# Stopping power of an electron gas in linear response, and its Bethe limit

## Premises and the result to be derived

I use Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) and nonrelativistic dynamics. The target is a homogeneous, isotropic electron gas in its ground state. It has $N$ electrons in a volume $\mathcal V$ on a rigid neutralising background, and I let $\mathcal V\to\infty$ at fixed density $n$. I write

$$v_F=(3\pi^2n)^{1/3},\qquad \omega_p^2=4\pi n,\qquad u_k=\frac{4\pi}{k^2}.$$

The projectile is a bare point ion of charge $Z$ on the prescribed path $\mathbf R=\mathbf vt$. It gives an electron the potential energy $U=-Z/|\mathbf r-\mathbf vt|$. The stopping power $S$ is the energy the ion loses per unit path, and I calculate it to order $Z^2$.

Fourier components vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. The retarded density response $\chi$ and the dielectric function $\epsilon$ are defined by

$$\delta n(\mathbf k,\omega)=\chi(k,\omega)\,U(\mathbf k,\omega),\qquad \frac1\epsilon=1+u_k\chi .$$

I want to show that

$$S=\frac{2Z^2}{\pi v^2}\int_0^\infty\frac{dk}{k}\int_0^{kv}\omega\,\mathrm{Im}\!\left[-\frac1{\epsilon(k,\omega)}\right]d\omega , \tag{1}$$

and that for $v\gg v_F$ and $v^2\gg\omega_p$

$$S\simeq\frac{4\pi nZ^2}{v^2}\ln\frac{2v^2}{\omega_p}, \tag{2}$$

with plasmons and close collisions each supplying one half as $v\to\infty$. To pass from (1) to (2), I define a stopping number $L$ and a weight $P(k)$ by rewriting (1) as

$$S=\frac{Z^2\omega_p^2}{v^2}L,\qquad L=\int_0^\infty\frac{dk}{k}P(k),\qquad P(k)=\frac{2}{\pi\omega_p^2}\int_0^{kv}\omega\,\mathrm{Im}\!\left[-\frac1\epsilon\right]d\omega . \tag{3}$$

## Route A: the force of the induced density on the ion

### The retarding force

In Ehrenfest dynamics the electrons act on the ion through the electrostatic field of their density. The transform of the perturbation is $U=-2\pi Zu_k\,\delta(\omega-\mathbf k\cdot\mathbf v)$. The induced charge density $-\delta n$ produces the potential $\phi=-u_k\chi U$, which in real space is

$$\phi(\mathbf r,t)=Z\int\frac{d^3k}{(2\pi)^3}\,u_k\left[\frac1{\epsilon(k,\mathbf k\cdot\mathbf v)}-1\right]e^{i\mathbf k\cdot(\mathbf r-\mathbf vt)} .$$

The force on the ion is $-Z\nabla\phi$ at $\mathbf r=\mathbf vt$, and $S$ is its component against the motion:

$$S=\frac{Z^2}{v}\int\frac{d^3k}{(2\pi)^3}\,u_k\,i\,\mathbf k\cdot\mathbf v\left[\frac1{\epsilon(k,\mathbf k\cdot\mathbf v)}-1\right].$$

A real perturbation induces a real density, so $\epsilon(k,-\omega)=\epsilon(k,\omega)^*$. The real part of the bracket is therefore even in $\mathbf k\cdot\mathbf v$ and drops out of the angular integral. The imaginary part, multiplied by $i$, leaves $\mathrm{Im}[-1/\epsilon]$.

I replace the polar angle by $\omega=\mathbf k\cdot\mathbf v$, so that $d^3k=2\pi k\,dk\,d\omega/v$ with $|\omega|\le kv$. This gives

$$S=\frac{Z^2}{\pi v^2}\int_0^\infty\frac{dk}{k}\int_{-kv}^{kv}\omega\,\mathrm{Im}\!\left[-\frac1\epsilon\right]d\omega .$$

The integrand is even in $\omega$, and (1) follows.

### The spectrum from the Dyson equation

Time-dependent density functional theory relates $\chi$ to the Kohn–Sham response $\chi_s$ by $\chi^{-1}=\chi_s^{-1}-u_k-f_{xc}$. For the rest of this route I set the exchange-correlation kernel $f_{xc}$ to zero. This is the random-phase approximation (RPA), in which $\epsilon=1-u_k\chi_s$.

With $\zeta=(\omega+i0)^2$ and $\Delta_{\mathbf p}=\mathbf k\cdot\mathbf p+k^2/2$, the sum over occupied plane waves, spin included, is

$$\chi_s=\frac1{\mathcal V}\sum_{\mathbf p}\frac{2\Delta_{\mathbf p}}{\zeta-\Delta_{\mathbf p}^2}. \tag{4}$$

Terms for which $\mathbf p+\mathbf k$ is also occupied cancel in pairs, because $\mathbf p\to-\mathbf p-\mathbf k$ reverses the sign of $\Delta_{\mathbf p}$. The remaining terms have positive energies $\Delta_j$ lying between $\omega_-$ and $\omega_+$, where $\omega_\pm=k^2/2\pm kv_F$. The same cancellation gives $\sum_j2\Delta_j=\sum_{\mathbf p}2\Delta_{\mathbf p}=Nk^2$. The positive numbers $f_j=2\Delta_j/(Nk^2)$ thus add up to one, and

$$u_k\chi_s=\omega_p^2G_0,\qquad G_0(\zeta)=\sum_j\frac{f_j}{\zeta-\Delta_j^2}.$$

Writing $1/\epsilon-1=\omega_p^2G$, I find that the Dyson equation becomes

$$\frac1G=\frac1{G_0}-\omega_p^2 . \tag{5}$$

The poles of $G$ solve $\omega_p^2G_0=1$. Between neighbouring poles $G_0$ falls monotonically from $+\infty$ to $-\infty$, so each such interval contains one solution. One more lies above the largest $\Delta_j^2$, and I call it the top pole. The residues $-1/(\omega_p^4G_0')$ are positive. Hence

$$G(\zeta)=\int\frac{d\mu(\omega')}{\zeta-\omega'^2},\qquad d\mu=\frac{2}{\pi\omega_p^2}\,\omega\,\mathrm{Im}\!\left[-\frac1\epsilon\right]d\omega ,$$

with a positive measure $\mu$ on $\omega>0$. By (3), $P(k)$ is the weight of $\mu$ below $kv$.

Let $\bar m$ and $\sigma^2$ be the mean and variance of $\Delta_j^2$ under the weights $f_j$. At large $\zeta$,

$$\frac1{G_0}=\zeta-\bar m-\frac{\sigma^2}{\zeta}+\dots$$

Equation (5) shifts the constant term and leaves the others unchanged. Under $\mu$, therefore, $\omega^2$ has mean $\bar m+\omega_p^2$ and variance $\sigma^2$, and the total weight is one. The last statement is the f-sum rule,

$$\int_0^\infty\omega\,\mathrm{Im}\!\left[-\frac1\epsilon\right]d\omega=\frac\pi2\,\omega_p^2 . \tag{6}$$

Next I locate this weight. Above all its poles $G_0\ge1/\zeta$, and for $\zeta>\omega_+^2$ also $G_0\le1/(\zeta-\omega_+^2)$. The frequency $\omega_t$ of the top pole then obeys

$$\omega_p^2\le\omega_t^2\le\omega_p^2+\omega_+^2 . \tag{7}$$

The other poles lie between $\omega_-$ and $\omega_+$ and form the electron-hole continuum. A variable confined to $[0,\omega_+^2]$ has variance $\sigma^2\le\omega_+^4/4$. For $\omega_+<\omega_p$, the continuum lies at least $\omega_p^2-\omega_+^2$ below the mean of $\omega^2$. Chebyshev's inequality then limits its weight to

$$b(k)=\frac{\omega_+^4}{4(\omega_p^2-\omega_+^2)^2},$$

which vanishes as $k^4$ at small $k$.

### Bounds on the stopping number

I take $v$ large enough that $k^2v^2=\omega_p^2+\omega_+^2$ has two positive roots $k_1<k_2$, with $\omega_+(k_1)<\omega_p$. I also define $k_3=2(v+v_F)$, where $\omega_-=kv$. The $k$ axis splits into four ranges.

- For $k<k_1$, the continuum contributes at most $b(k)$ to $P$. The top pole contributes at most one, and by (7) nothing when $k<\omega_p/v$.
- For $k_1<k<k_2$, the whole spectrum lies below $kv$, so (6) gives $P=1$.
- For $k_2<k<k_3$, I use $0\le P\le1$.
- For $k>k_3$, the whole spectrum lies above $kv$, so $P=0$.

Adding the ranges gives

$$\ln\frac{k_2}{k_1}\le L\le\ln\frac{k_3v}{\omega_p}+\int_0^{k_1}b(k)\,\frac{dk}{k}. \tag{8}$$

The roots satisfy $v^2=\omega_p^2/k^2+(k/2+v_F)^2$. For $v\gg v_F$ and $v^2\gg\omega_p$, the first term dominates at the small root and the second at the large one. Thus $k_1v/\omega_p$, $k_2/(2v)$ and $k_3/(2v)$ all tend to one, and the integral over $b$ vanishes as $v^{-4}$. Both bounds in (8) approach $\ln(2v^2/\omega_p)$, which proves (2) in the RPA.

### The plasmon share

I call the top pole a plasmon when it lies above $\omega_+$, which requires $u_k\chi_s(k,\omega_+)>1$. Each term of (4) equals $1/(\omega-\Delta_{\mathbf p})-1/(\omega+\Delta_{\mathbf p})$, and at $\omega_+$ the second fraction is positive. I drop it and average over the Fermi sphere, with $x=\mathbf k\cdot\mathbf p/(kv_F)$:

$$u_k\chi_s(k,\omega_+)\le\frac{\omega_p^2}{k^3v_F}\cdot\frac34\int_{-1}^1\frac{1-x^2}{1-x}\,dx=\frac{3\omega_p^2}{2k^3v_F}.$$

There is therefore no plasmon beyond $k_b=(3\omega_p^2/2v_F)^{1/3}$. On the other side, I fix any $k_a$ with $\omega_+(k_a)<\omega_p$. Below $k_a$ the plasmon exists and has weight at least $1-b(k)$. Once $k_1<k_a<k_2$, its part of $L$ satisfies

$$\ln\frac{k_a}{k_1}-\int_0^{k_a}b(k)\,\frac{dk}{k}\le L_{\rm pl}\le\ln\frac{k_bv}{\omega_p}. \tag{9}$$

Neither $k_a$ nor $k_b$ depends on $v$, so $L_{\rm pl}=\ln v+O(1)$, while $L=2\ln v+O(1)$. Hence $L_{\rm pl}/L\to1/2$. The other half goes into electron-hole pairs, which are the close collisions.

## Route B: transitions between many-electron states

### The absorbed power

Here I count the energy that the electrons receive. Let $|\nu\rangle$ be the eigenstates of the interacting Hamiltonian $H$, with definite total momentum and excitation energies $\omega_\nu$. With $\rho_{\mathbf k}=\sum_je^{-i\mathbf k\cdot\mathbf r_j}$, summed over electrons, the ion adds the perturbation

$$H'(t)=-\frac Z{\mathcal V}\sum_{\mathbf k\ne0}u_k\,\rho_{\mathbf k}^\dagger\,e^{-i\mathbf k\cdot\mathbf vt}.$$

Each term is harmonic in time and raises the total momentum by $\mathbf k$. Different terms reach different final states and do not interfere. Fermi's golden rule gives the rates

$$\Gamma_{\nu\mathbf k}=2\pi\left(\frac{Zu_k}{\mathcal V}\right)^2|\langle\nu|\rho_{\mathbf k}^\dagger|0\rangle|^2\,\delta(\omega_\nu-\mathbf k\cdot\mathbf v).$$

By energy conservation, $vS=\sum_{\nu,\mathbf k}\omega_\nu\Gamma_{\nu\mathbf k}$. I introduce the dynamic structure factor per unit volume,

$$D(k,\omega)=\frac1{\mathcal V}\sum_\nu|\langle\nu|\rho_{\mathbf k}^\dagger|0\rangle|^2\,\delta(\omega-\omega_\nu),$$

which vanishes for $\omega<0$ because the gas starts in its ground state. Then

$$vS=2\pi Z^2\int\frac{d^3k}{(2\pi)^3}\,u_k^2\int_0^\infty\omega\,D(k,\omega)\,\delta(\omega-\mathbf k\cdot\mathbf v)\,d\omega .$$

The delta function integrates over the directions of $\mathbf k$ to $2\pi/(kv)$ for $\omega<kv$ and to zero for $\omega>kv$. Therefore

$$S=\frac{8\pi Z^2}{v^2}\int_0^\infty\frac{dk}{k^3}\int_0^{kv}\omega\,D(k,\omega)\,d\omega . \tag{10}$$

First-order perturbation theory for the density, together with inversion symmetry, gives the Lehmann representation

$$\chi=\frac1{\mathcal V}\sum_\nu|\langle\nu|\rho_{\mathbf k}^\dagger|0\rangle|^2\left[\frac1{\omega-\omega_\nu+i0}-\frac1{\omega+\omega_\nu+i0}\right].$$

For $\omega>0$ this yields $\mathrm{Im}\,\chi=-\pi D$, and so $\mathrm{Im}[-1/\epsilon]=4\pi^2D/k^2$. Substituting for $D$ in (10) gives (1).

### The sum rule from a commutator

The Coulomb interaction depends on positions and commutes with $\rho_{\mathbf k}^\dagger$. The kinetic energy gives

$$[H,\rho_{\mathbf k}^\dagger]=\sum_je^{i\mathbf k\cdot\mathbf r_j}\left(\mathbf k\cdot\mathbf p_j+\frac{k^2}2\right),\qquad [\rho_{\mathbf k},[H,\rho_{\mathbf k}^\dagger]]=Nk^2 .$$

When I insert the eigenstates, the ground-state average of the double commutator becomes $2\sum_\nu\omega_\nu|\langle\nu|\rho_{\mathbf k}^\dagger|0\rangle|^2$. Hence

$$\int_0^\infty\omega\,D(k,\omega)\,d\omega=\frac{nk^2}{2}. \tag{11}$$

This is (6), now for the fully interacting gas.

### One mode for each wave number

I now assume that at each $k$ a single frequency $\Omega_k$ carries the whole sum. Equation (11) fixes its strength:

$$D(k,\omega)=\frac{nk^2}{2\Omega_k}\,\delta(\omega-\Omega_k).$$

Two limits constrain $\Omega_k$. At long wavelength, a longitudinal displacement $\xi$ of the electrons sets up the field $4\pi n\xi$, so $\ddot\xi=-4\pi n\xi$ and $\Omega_k\to\omega_p$. At short wavelength I let one electron take up the momentum $\mathbf k$. Its energy gain $k^2/2+\mathbf k\cdot\mathbf p$ is dominated by the recoil $k^2/2$ when $k\gg v_F$. I join the limits by the assumed form

$$\Omega_k^2=\omega_p^2+\frac{k^4}{4}.$$

The mode contributes to (10) when $\Omega_k<kv$. For $v^2>\omega_p$ this selects $k_-<k<k_+$, where

$$k_\pm^2=2v^2\pm2\sqrt{v^4-\omega_p^2},\qquad k_+k_-=2\omega_p .$$

Equation (10) then gives $S=(4\pi nZ^2/v^2)L_B$, with

$$L_B=\ln\frac{k_+}{k_-}=\operatorname{arcosh}\frac{v^2}{\omega_p}=\ln\frac{2v^2}{\omega_p}-\frac{\omega_p^2}{4v^4}+\dots \tag{12}$$

The leading term is (2). Any continuous positive $\Omega_k$ with the same two limits has $k_-v/\omega_p\to1$ and $k_+/(2v)\to1$, and so has the same leading term.

### The two halves

I divide the modes at $k_*=\sqrt{2\omega_p}$, where the recoil energy equals $\omega_p$, and count those below as plasmons and those above as close collisions. To check the second name, I take the Rutherford cross section for momentum transfer $k$ to a free electron at rest, $d\sigma=8\pi Z^2dk/(v^2k^3)$. The loss per unit path is

$$n\,\frac{k^2}{2}\,d\sigma=\frac{4\pi nZ^2}{v^2}\frac{dk}{k},$$

which is the integrand that led to (12). Since $k_*$ is the geometric mean of $k_-$ and $k_+$,

$$\ln\frac{k_*}{k_-}=\ln\frac{k_+}{k_*}=\frac{L_B}2 .$$

Moving the boundary to another fixed $k_c$ transfers the constant $\ln(k_c/k_*)$ from one part to the other. The shares still tend to one half as $v\to\infty$.

## Both routes for Li³⁺ in a model metal line

I model a metal line on a chip as an electron gas with an assumed density parameter $r_s$ of 2 bohr, where $n=3/(4\pi r_s^3)$. The numbers below belong to this model. It has $v_F$ = 0.960 a.u. and a plasmon energy of 16.7 eV. The projectile is bare Li³⁺, with $Z=3$ and a mass of 7 amu.

| $v$ (a.u.) | Ion energy (MeV) | Lower bound (8) | $\ln(2v^2/\omega_p)$ | Upper bound (8) | $L_B-\ln(2v^2/\omega_p)$ | $S$ from (2) (eV/nm) |
|---|---|---|---|---|---|---|
| 8 | 11.1 | 5.207 | 5.342 | 5.456 | −2.3 × 10⁻⁵ | 145 |
| 12 | 25.0 | 6.067 | 6.153 | 6.230 | −4.5 × 10⁻⁶ | 74.2 |
| 20 | 69.4 | 7.125 | 7.175 | 7.222 | −5.9 × 10⁻⁷ | 31.1 |

At all three speeds the Bethe logarithm and the result of route B lie between the bounds of route A, and the bounds close in as $v$ rises.

The plot below follows the two bounds (8) and the Bethe logarithm over a wider range of speeds, on a logarithmic $v$ axis at fixed $r_s$ = 2 bohr. The bounds approach the Bethe line from both sides. The lowest line is the upper bound (9) on the plasmon part $L_{\rm pl}$, which rises with half the slope of the Bethe logarithm.

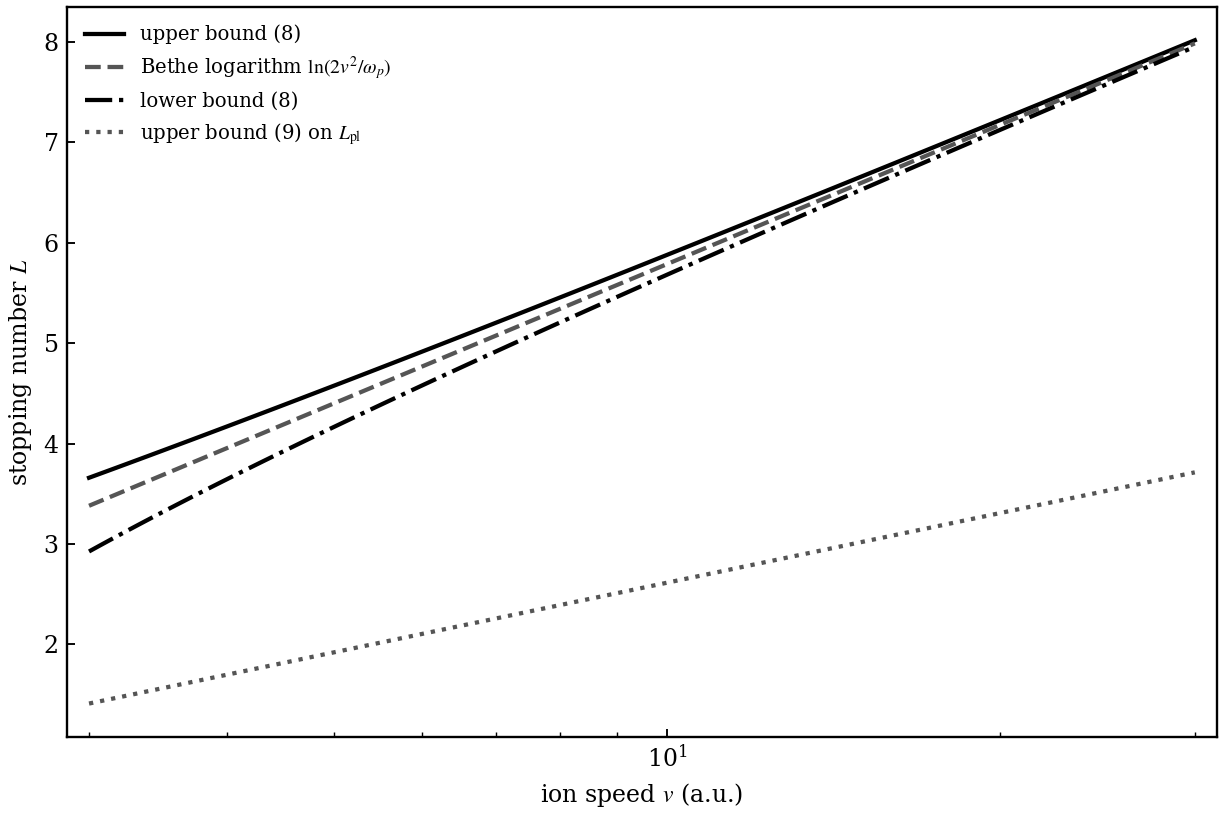

At $v$ = 12 a.u., I divide the upper bound in (9), with $k_b$ = 0.837 a.u., by the lower bound in (8). The plasmon share in the RPA is then at most 0.46, so it is still below its limit of one half. At this speed the ion loses 7.42 keV across an assumed thickness of 100 nm. That is a fraction 3.0 × 10⁻⁴ of its energy, consistent with the premise of constant velocity.

## What each route assumes

**Both routes** take a point ion of fixed charge at constant nonrelativistic velocity, and a homogeneous, isotropic gas in its ground state on a rigid background. Both stop at order $Z^2$, so the resulting $S$ is unchanged when the sign of $Z$ is reversed. Both use $v\gg v_F$ and $v^2\gg\omega_p$ to reach (2).

**Route A** obtains (1) from the Ehrenfest force and a causal, linear density response. No kernel is specified in that step, so (1) holds with the $\epsilon$ of any $f_{xc}$ that gives such a response. The passage to (2) adds the premise $f_{xc}=0$. From it I derived the sum rule, the location of the spectral weight and the bounds (8) and (9), with no assumed line shape. Plasmons and close collisions are distinguished by whether the excitation lies above or within the electron-hole continuum.

**Route B** obtains (1) from energy conservation and the golden rule, which takes first-order amplitudes, a continuum of final states and long times. It uses no Kohn–Sham system. Its sum rule rests on a kinetic energy $p^2/2$ and an interaction that depends on positions alone.

The passage to (2) in route B adds the premise of a single mode with the limits $\omega_p$ and $k^2/2$. The correction term in (12) belongs to the chosen interpolation: adding $\beta^2k^2$ to $\Omega_k^2$ replaces $v^2$ by $v^2-\beta^2$ in $L_B$, which shifts it by $-\beta^2/v^2$ at leading order. The equal split at finite speed belongs to the choice of $k_*$. The Bethe logarithm and the limiting share of one half are unaffected by either choice.